# One crystallite through a triple-quantum echo

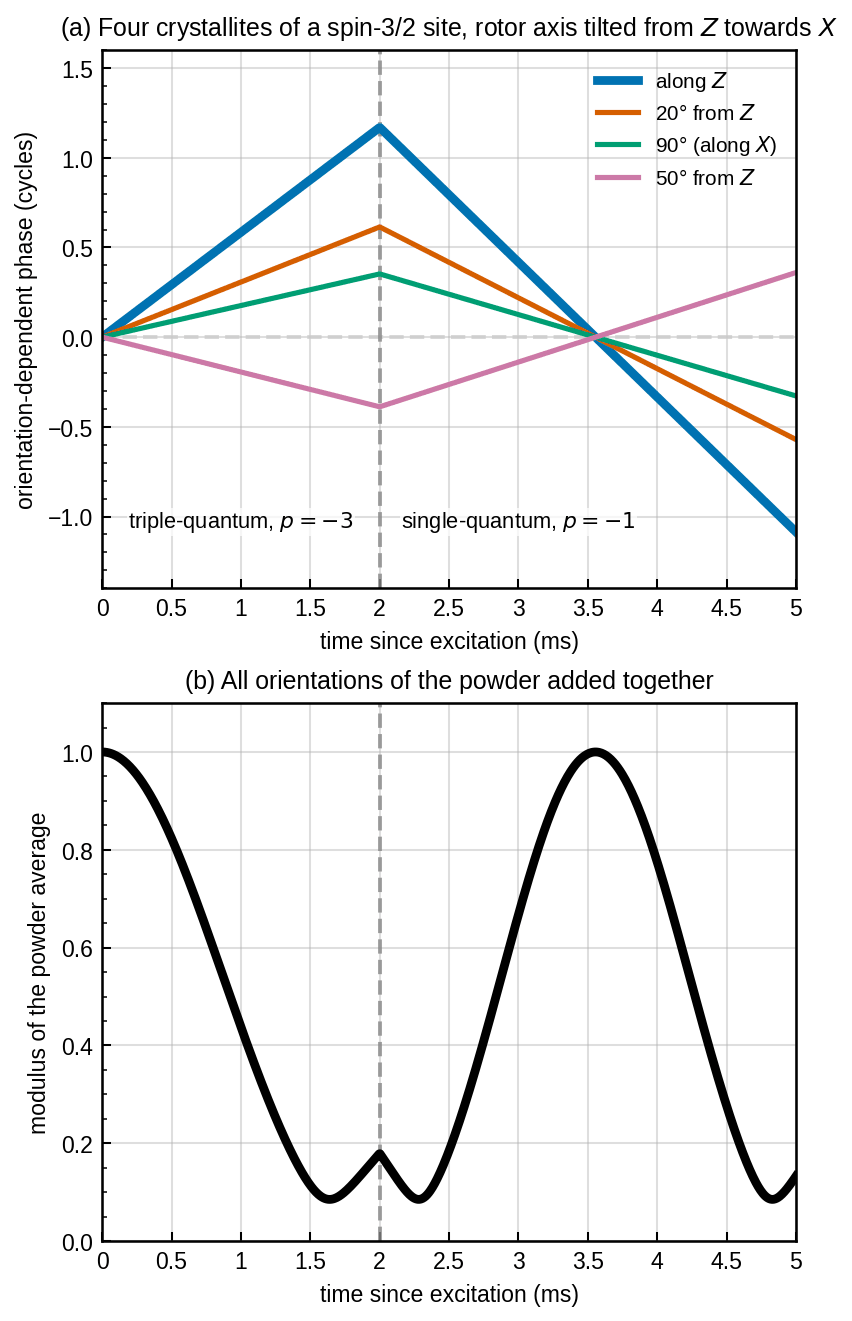

Follow the pink line: the coherence of one crystallite whose rotor axis lies 50° from $Z$, the principal axis of the field gradient. The site is a model spin-3/2 nucleus resembling ⁸⁷Rb at 14.1 T, treated to second order in the quadrupole coupling under fast magic-angle spinning. Isotropic phase is left out, as is relaxation; excitation and conversion are taken as equally efficient for every orientation.

**Panel (a), pink, left of the dashed vertical line.** Our crystallite loses phase while the other three gain it. The anisotropy that survives magic-angle spinning is of rank 4 and averages to zero over the sphere, so a powder must contain both signs.

**Panel (a), pink, at the corner.** Conversion keeps the accumulated phase but reverses its drift. The coherence order stays negative, so the reversal comes from the spin factors of the two transitions, $-42$ for triple-quantum and $+54$ for single-quantum. The slopes show their ratio: about $-0.39$ cycles in 2 ms, then a climb of 0.75 cycles in 3 ms, or $-0.195$ and $+0.25$ kHz. Starting from $p=+3$ would flip only the first slope, and pink would then move away from zero on both sides of the pulse.

**Panel (a), pink, back at zero.** Read the time of this crossing and subtract the 2 ms before conversion. The remainder is $42/54 = 7/9$ of those 2 ms. Orientation scales both slopes alike, so it cancels from the crossing time, and the other three lines pass through the same point.

**Panel (b), the small peak at the dashed line.** Pink is now as far from zero as it gets before conversion, and so is every other crystallite, yet the powder signal has been growing since the dip near 1.6 ms. That dip marks strong cancellation between orientations, not the widest spread of phases. The peak is a partial revival, cut off by the reversal.

**Panel (b), the dips on either side of the echo.** They lie near 2.3 and 4.8 ms, so each is about 1.25 ms from the echo top. The initial decay took 1.6 ms to reach the same depth. The ratio, 0.78, is 7/9 again: the echo replays the triple-quantum decay on a compressed time axis, because the single-quantum anisotropy is larger.

**Both panels, right edge.** Pink ends at about $+0.36$ cycles, slightly closer to zero than at conversion. Changing the sign of every phase leaves the modulus unchanged, so only the size of the spread counts. It is smaller here than at 2 ms, and yet the powder signal is weaker: the ensemble has passed its dip but has not climbed as far up the revival.